\section*{The Rosen--Zener pulse: a two-level atom in a hyperbolic secant field}

A light pulse with a hyperbolic secant envelope leaves a two-level atom excited with a probability that can be found in closed form. The derivation below is cut into steps. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The atom is at rest and has two states, $|g\rangle$ with energy zero and $|e\rangle$ with energy $\hbar\omega_0$. It obeys the Schr\"odinger equation, without spontaneous emission or other relaxation.
\item The field is classical and linearly polarised. At the atom it is $E(t)=E_0\operatorname{sech}(t/T)\cos\omega t$, with positive constants $E_0$, $T$ and $\omega$.
\item The interaction is $-\hat D E(t)$, where $\hat D$ is the electric dipole operator along the polarisation. It has no diagonal elements, and the phase of $|e\rangle$ is chosen so that $\langle e|\hat D|g\rangle=-d$ with $d>0$.
\item Terms oscillating at $\omega+\omega_0$ are dropped. This rotating-wave approximation is adopted for the regime in which $dE_0/\hbar$, $|\omega-\omega_0|$ and $1/T$ are all much smaller than $\omega_0$.
\item The atom is in $|g\rangle$ as $t\to-\infty$.
\end{enumerate}

The Rabi frequency and the constant detuning, both angular frequencies, are
\begin{equation}
\Omega(t)=\Omega_0\operatorname{sech}(t/T),\qquad \Omega_0=\frac{dE_0}{\hbar},\qquad \Delta=\omega-\omega_0 .
\label{eq:defs}
\end{equation}
We seek $P_e$, the population of $|e\rangle$ as $t\to+\infty$.

\subsection*{Step 1: the amplitude equations}

Premises 1 to 3 give the Hamiltonian
\begin{equation}
H=\hbar\omega_0|e\rangle\langle e|+\hbar\Omega(t)\cos\omega t\,\bigl(|e\rangle\langle g|+|g\rangle\langle e|\bigr).
\end{equation}
Write the state as $c_g|g\rangle+c_e e^{-i\omega_0t}|e\rangle$, which removes the free evolution from the amplitudes. Projecting the Schr\"odinger equation on the two states gives
\begin{equation}
i\dot c_g=\Omega\cos\omega t\;e^{-i\omega_0t}c_e,\qquad
i\dot c_e=\Omega\cos\omega t\;e^{i\omega_0t}c_g .
\end{equation}

\paragraph{Predict.} Which exponential survives in each equation under premise 4, and with what prefactor?

\medskip
Since $\cos\omega t\,e^{-i\omega_0t}=\tfrac12\bigl[e^{i\Delta t}+e^{-i(\omega+\omega_0)t}\bigr]$, the first equation keeps $\tfrac12e^{i\Delta t}$ and the second keeps its complex conjugate. Introduce the dimensionless quantities
\begin{equation}
\tau=\frac tT,\qquad a=\frac{\Omega_0T}{2},\qquad \delta=\frac{\Delta T}{2},
\end{equation}
and let a prime denote $d/d\tau$. Then
\begin{equation}
i c_g'=a\operatorname{sech}\tau\;e^{2i\delta\tau}c_e,\qquad
i c_e'=a\operatorname{sech}\tau\;e^{-2i\delta\tau}c_g .
\label{eq:pair}
\end{equation}
By premise 5, with the overall phase chosen suitably, $c_g\to1$ and $c_e\to0$ as $\tau\to-\infty$.

\paragraph{Predict.} At $\Delta=0$, which single property of the pulse fixes $P_e$?

\medskip
Put $\theta(t)=\int_{-\infty}^{t}\Omega(t_1)\,dt_1$, so that $\theta'=2a\operatorname{sech}\tau$. Substitution shows that $c_g=\cos(\theta/2)$ and $c_e=-i\sin(\theta/2)$ solve \eqref{eq:pair} for $\delta=0$ and meet the initial conditions. The deciding property is therefore the pulse area $A=\theta(\infty)$. Because $2\arctan e^{\tau}$ is an antiderivative of $\operatorname{sech}\tau$,
\begin{equation}
A=\pi\Omega_0T=2\pi a,\qquad P_e\big|_{\Delta=0}=\sin^2\frac A2 .
\label{eq:area}
\end{equation}
The general solution has to reproduce this value.

\subsection*{Step 2: one equation of second order}

\paragraph{Predict.} Differentiate the first equation of \eqref{eq:pair} and eliminate $c_e$. Does any oscillating exponential remain?

\medskip
The logarithmic derivative of $\operatorname{sech}\tau\,e^{2i\delta\tau}$ is $-\tanh\tau+2i\delta$, so
\begin{equation}
c_g''=(-\tanh\tau+2i\delta)\,c_g'-ia\operatorname{sech}\tau\;e^{2i\delta\tau}c_e' .
\end{equation}
When $c_e'$ is inserted from the second equation, the two exponentials cancel:
\begin{equation}
c_g''+(\tanh\tau-2i\delta)\,c_g'+a^2\operatorname{sech}^2\tau\;c_g=0 .
\label{eq:second}
\end{equation}

\subsection*{Step 3: mapping time to a finite interval}

\paragraph{Predict.} The coefficients contain $\tanh\tau$ and $\operatorname{sech}^2\tau=1-\tanh^2\tau$. Which new variable turns both into polynomials and runs from 0 to 1 during the pulse?

\medskip
Take $z=\tfrac12(1+\tanh\tau)$. It increases monotonically from 0 to 1, and
\begin{equation}
\tanh\tau=2z-1,\quad \operatorname{sech}^2\tau=4z(1-z),\quad z'=2z(1-z),\quad e^{2\tau}=\frac{z}{1-z}.
\label{eq:map}
\end{equation}
The chain rule gives
\begin{equation}
c_g'=2z(1-z)\frac{dc_g}{dz},\qquad
c_g''=4z(1-z)\left[z(1-z)\frac{d^2c_g}{dz^2}+(1-2z)\frac{dc_g}{dz}\right].
\end{equation}
Insert these in \eqref{eq:second} and divide by $4z(1-z)$. The coefficient of $dc_g/dz$ becomes $(1-2z)+\tfrac12(2z-1-2i\delta)=\tfrac12-i\delta-z$. Hence
\begin{equation}
z(1-z)\frac{d^2c_g}{dz^2}+(\gamma-z)\frac{dc_g}{dz}+a^2c_g=0,\qquad \gamma=\tfrac12-i\delta .
\label{eq:hyp}
\end{equation}
Note that $\gamma^*=1-\gamma$. Gauss's hypergeometric equation has the form
\begin{equation}
z(1-z)\frac{d^2w}{dz^2}+\bigl[r-(p+q+1)z\bigr]\frac{dw}{dz}-pq\,w=0 .
\end{equation}
If $r$ is not an integer, two independent solutions on $0<z<1$ are $F(p,q;r;z)$ and $z^{1-r}F(p+1-r,q+1-r;2-r;z)$. Here
\begin{equation}
F(p,q;r;z)=\sum_{k=0}^{\infty}\frac{(p)_k(q)_k}{(r)_k\,k!}\,z^k ,
\label{eq:series}
\end{equation}
with $(p)_0=1$ and $(p)_k=p(p+1)\cdots(p+k-1)$. Complex powers of $z$ and $1-z$ are defined with the real logarithm.

\paragraph{Predict.} What are $p$, $q$ and $r$ for equation \eqref{eq:hyp}?

\medskip
Comparison requires $p+q=0$, $pq=-a^2$ and $r=\gamma$, so we take $p=a$ and $q=-a$. The real part of $\gamma$ is $\tfrac12$, so $\gamma$ is not an integer, and the general solution is
\begin{equation}
c_g=C_1F(a,-a;\gamma;z)+C_2\,z^{1-\gamma}F(1-\gamma+a,1-\gamma-a;2-\gamma;z).
\end{equation}

\subsection*{Step 4: the initial conditions}

\paragraph{Predict.} Is the condition $c_g\to1$ as $z\to0$ enough to fix both constants?

\medskip
It is not. The factor $z^{1-\gamma}$ has modulus $\sqrt z$ and tends to zero, so this condition gives $C_1=1$ and leaves $C_2$ free. We also need $c_e$. From \eqref{eq:map}, $e^{-2i\delta\tau}=z^{-i\delta}(1-z)^{i\delta}$, and the first equation of \eqref{eq:pair} becomes
\begin{equation}
c_e=\frac{i\,e^{-2i\delta\tau}}{a\operatorname{sech}\tau}\,c_g'
=\frac ia\,z^{\gamma}(1-z)^{1-\gamma}\,\frac{dc_g}{dz}.
\label{eq:cefromcg}
\end{equation}
The $C_1$ term has a finite derivative at $z=0$, so its contribution to $c_e$ vanishes there. The derivative of the $C_2$ term begins with $C_2(1-\gamma)z^{-\gamma}$, which gives $c_e\to i(1-\gamma)C_2/a$. The condition $c_e\to0$ thus forces $C_2=0$, and
\begin{equation}
c_g=F(a,-a;\gamma;z).
\label{eq:cg}
\end{equation}
Differentiating the series \eqref{eq:series} term by term gives $dF/dz=(pq/r)F(p+1,q+1;r+1;z)$. With this, \eqref{eq:cefromcg} yields
\begin{equation}
c_e=-\frac{ia}{\gamma}\,z^{\gamma}(1-z)^{1-\gamma}F(1+a,1-a;1+\gamma;z).
\label{eq:ce}
\end{equation}

\subsection*{Step 5: the end of the pulse}

The limit $t\to+\infty$ is $z\to1$. Gauss's summation theorem states that
\begin{equation}
\lim_{z\to1^-}F(p,q;r;z)=\frac{\Gamma(r)\,\Gamma(r-p-q)}{\Gamma(r-p)\,\Gamma(r-q)}
\quad\text{if }\operatorname{Re}(r-p-q)>0,
\label{eq:gauss}
\end{equation}
provided $r$ is neither zero nor a negative integer.

\paragraph{Predict.} The factor $(1-z)^{1-\gamma}$ in \eqref{eq:ce} tends to zero. May we conclude that $c_e\to0$?

\medskip
We may not. The function $F$ in \eqref{eq:ce} has $r-p-q=\gamma-1$, with real part $-\tfrac12$, so the theorem does not guarantee that it stays finite. Use Euler's transformation,
\begin{equation}
F(p,q;r;z)=(1-z)^{r-p-q}F(r-p,r-q;r;z).
\end{equation}
It supplies a factor $(1-z)^{\gamma-1}$ that cancels the vanishing one:
\begin{equation}
c_e=-\frac{ia}{\gamma}\,z^{\gamma}F(\gamma-a,\gamma+a;1+\gamma;z).
\end{equation}
Now $r-p-q=1-\gamma$ has real part $+\tfrac12$, and \eqref{eq:gauss} applies. Using $\Gamma(1+\gamma)=\gamma\,\Gamma(\gamma)$, we obtain
\begin{equation}
c_e(\infty)=-ia\,\frac{\Gamma(\gamma)\,\Gamma(1-\gamma)}{\Gamma(1+a)\,\Gamma(1-a)} .
\label{eq:cegamma}
\end{equation}

\paragraph{Predict.} The detuning stands in the numerator and the field strength in the denominator. Which identity turns each pair of gamma functions into an elementary function?

\medskip
The reflection formula $\Gamma(u)\Gamma(1-u)=\pi/\sin\pi u$ does so. Since $\sin\pi\gamma=\cos(i\pi\delta)=\cosh\pi\delta$ and $\Gamma(1+a)=a\,\Gamma(a)$,
\begin{equation}
\Gamma(\gamma)\,\Gamma(1-\gamma)=\frac{\pi}{\cosh\pi\delta},\qquad
\frac{1}{\Gamma(1+a)\,\Gamma(1-a)}=\frac{\sin\pi a}{\pi a}.
\label{eq:reflect}
\end{equation}
The second relation also holds for positive integer $a$, where both sides vanish. Therefore $c_e(\infty)=-i\sin\pi a\,\operatorname{sech}\pi\delta$, and its squared modulus is the Rosen--Zener formula:
\begin{equation}
\boxed{P_e=\sin^2\!\left(\frac{\pi\Omega_0T}{2}\right)\operatorname{sech}^2\!\left(\frac{\pi\Delta T}{2}\right)}
\label{eq:RZ}
\end{equation}
It holds under premises 1 to 5, with no expansion in $\Omega_0T$ or $\Delta T$. At $\Delta=0$ it reduces to \eqref{eq:area}.

As a second check, apply \eqref{eq:gauss} to \eqref{eq:cg}, where $r-p-q=\gamma$:
\begin{equation}
c_g(\infty)=\frac{\Gamma(\gamma)^2}{\Gamma(\gamma-a)\,\Gamma(\gamma+a)} .
\label{eq:cginf}
\end{equation}
Multiply by the complex conjugate, using $\gamma^*=1-\gamma$, and pair the gamma functions by reflection. The identity $\sin(u-v)\sin(u+v)=\sin^2u-\sin^2v$ then gives
\begin{equation}
|c_g(\infty)|^2=\frac{\sin\pi(\gamma-a)\,\sin\pi(\gamma+a)}{\sin^2\pi\gamma}
=1-\frac{\sin^2\pi a}{\cosh^2\pi\delta}=1-P_e ,
\end{equation}
so the two populations add up to one.

\subsection*{Step 6: pulses of area $2\pi n$}

\paragraph{Predict.} A resonant pulse of area $2\pi$ returns the atom to $|g\rangle$. Must the area be readjusted to achieve this off resonance?

\medskip
No readjustment is needed. For $A=2\pi n$ with $n$ a positive integer, $a=n$ and the first factor of \eqref{eq:RZ} vanishes. The population returns to the ground state at every detuning.

The detuning survives in the phase. Applying $\Gamma(u+1)=u\,\Gamma(u)$ repeatedly to \eqref{eq:cginf} gives
\begin{equation}
c_g(\infty)=\prod_{k=0}^{n-1}\frac{\gamma-1-k}{\gamma+k}
=(-1)^n\prod_{k=0}^{n-1}\frac{2k+1+i\Delta T}{2k+1-i\Delta T}.
\end{equation}
Each factor has modulus one, so $c_g(\infty)=e^{i\phi_n}$ with
\begin{equation}
\phi_n=n\pi+2\sum_{k=0}^{n-1}\arctan\frac{\Delta T}{2k+1}.
\label{eq:phase}
\end{equation}
The atom is nevertheless excited while the pulse passes. For $n=1$ the function $F$ in \eqref{eq:ce} has $q=0$ and equals one, so
\begin{equation}
|c_e(t)|^2=\frac{z(1-z)}{|\gamma|^2}=\frac{\operatorname{sech}^2(t/T)}{1+\Delta^2T^2}.
\label{eq:transient}
\end{equation}
This population rises and falls in proportion to the intensity of the pulse.

\subsection*{Step 7: the line width}

Define the line as the final population $P_e$ plotted against $\Delta$ at fixed $\Omega_0$ and $T$. Power broadening means an increase of its width with $\Omega_0$.

\paragraph{Predict.} Raise the area from $\pi$ to $3\pi$ at fixed $T$. By what factor does the width change?

\medskip
It does not change. For any area that is not a multiple of $2\pi$, equation \eqref{eq:RZ} gives
\begin{equation}
\frac{P_e(\Delta)}{P_e(0)}=\operatorname{sech}^2\frac{\pi\Delta T}{2},
\end{equation}
which does not contain $\Omega_0$. Half maximum requires $\cosh(\pi\Delta T/2)=\sqrt2$, that is, $\pi|\Delta|T/2=\ln(1+\sqrt2)$. The full width at half maximum, in angular and in ordinary frequency, is
\begin{equation}
\Delta_{\mathrm{FWHM}}=\frac{4\ln(1+\sqrt2)}{\pi T},\qquad
\nu_{\mathrm{FWHM}}=\frac{\Delta_{\mathrm{FWHM}}}{2\pi}=\frac{2\ln(1+\sqrt2)}{\pi^2T}.
\label{eq:width}
\end{equation}
The line shows no power broadening. At $A=2\pi n$ it vanishes altogether and has no width to define.

To identify the line shape, take the Fourier transform of the envelope. The substitution \eqref{eq:map} turns it into Euler's beta integral, whose value $\Gamma(\gamma)\Gamma(1-\gamma)$ is known from \eqref{eq:reflect}:
\begin{equation}
\int_{-\infty}^{\infty}\Omega(t)\,e^{-i\Delta t}\,dt
=\Omega_0T\int_0^1z^{\gamma-1}(1-z)^{-\gamma}\,dz
=A\operatorname{sech}\frac{\pi\Delta T}{2}.
\end{equation}
The line thus has the shape of the power spectrum of the envelope, for strong pulses as well as weak ones. The intensity, proportional to $\operatorname{sech}^2(t/T)$, has the full duration at half maximum $t_p=2T\ln(1+\sqrt2)$. The product $\nu_{\mathrm{FWHM}}\,t_p$ is therefore 0.315, whatever the values of $T$ and $\Omega_0$.

\subsection*{Numerical illustration: a model of the rubidium D1 line}

Represent one transition of the Rb D1 line by a two-level model atom obeying premises 1 to 5. Give it an assumed wavelength of 800 nm and an assumed dipole matrix element $d$ of 2 $ea_0$, where $e$ is the elementary charge and $a_0$ the Bohr radius. The results below belong to this model and are not measured properties of rubidium.

Shape the pulse with $T$ equal to 1 ns, so that $t_p$ is 1.76 ns. By \eqref{eq:area} and \eqref{eq:defs}, an area $A$ requires $\Omega_0=A/(\pi T)$ and $E_0=\hbar\Omega_0/d$. For a plane wave in vacuum the cycle-averaged peak intensity is $I_0=\tfrac12c\,\varepsilon_0E_0^2$. A $\pi$ pulse needs a peak field of 62.2 V/cm.

\paragraph{Predict.} Take the areas $\pi/2$, $\pi$, $2\pi$ and $3\pi$, first on resonance and then with $\Delta/2\pi$ equal to 100 MHz. Which two pulses give the same line, and which gives none?

\medskip
Equations \eqref{eq:RZ} and \eqref{eq:width} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$A$ & $\Omega_0/2\pi$ (MHz) & $I_0$ (W/cm$^2$) & $P_e$, resonant & $P_e$, detuned & $\nu_{\mathrm{FWHM}}$ (MHz)\\
\hline
$\pi/2$ & 79.6 & 1.28 & $1/2$ & 0.214 & 179\\
$\pi$ & 159 & 5.13 & $1$ & 0.428 & 179\\
$2\pi$ & 318 & 20.5 & $0$ & $0$ & no line\\
$3\pi$ & 477 & 46.2 & $1$ & 0.428 & 179\\
\hline
\end{tabular}
\end{center}

The transition frequency $\omega_0/2\pi$ of the model is 375 THz. Every $\Omega_0$ in the table, as well as $\Delta$ and $1/T$, lies more than five orders of magnitude below $\omega_0$, within the regime of premise 4.

For the detuned $2\pi$ pulse, $\Delta T$ is 0.628. By \eqref{eq:transient} the excited population reaches 0.717 at the centre of the pulse. It then returns to zero, and by \eqref{eq:phase} the ground state is left with a phase of 4.26 rad. The $3\pi$ pulse has nine times the peak intensity of the $\pi$ pulse, and its peak Rabi frequency $\Omega_0/2\pi$ of 477 MHz exceeds the line width. Both pulses nevertheless produce the same line, 179 MHz wide.

The detuning $\Delta/2\pi$ is varied in the figure, which shows $P_e$ from \eqref{eq:RZ} at $T$ equal to 1 ns for the four areas of the table and for $A=8\pi/3$. The area sets only the height of the line: the $\pi$ and $3\pi$ pulses share one curve, and the $2\pi$ pulse leaves no excitation at any detuning. Every line falls to half its peak at the same two marked detunings, 179 MHz apart.

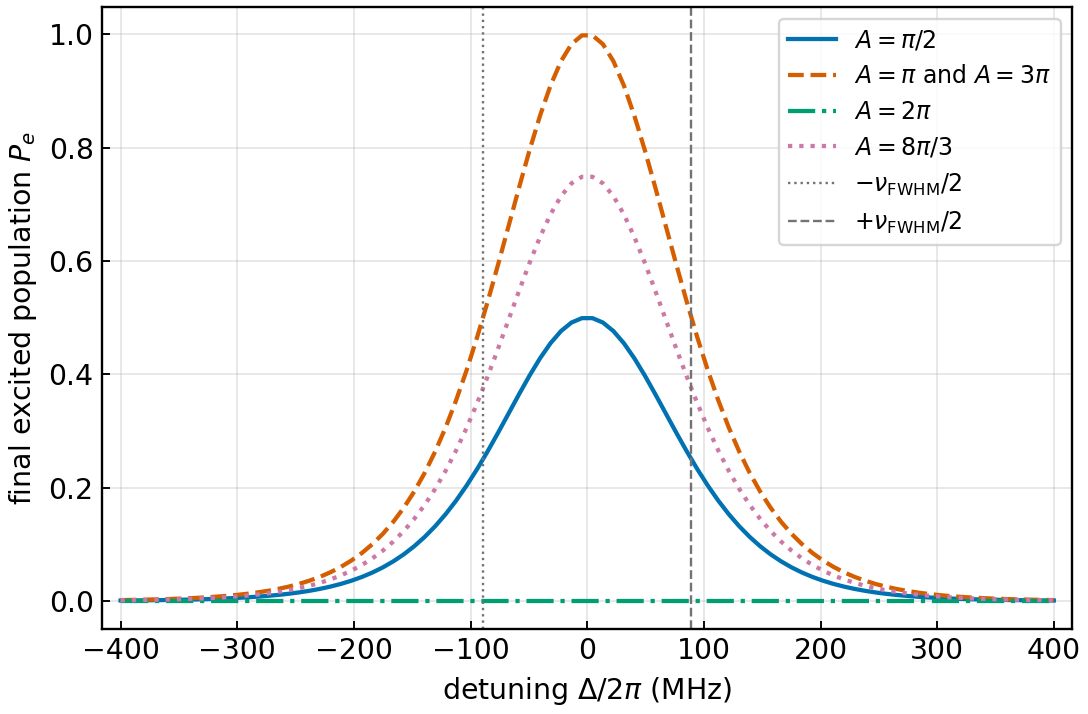

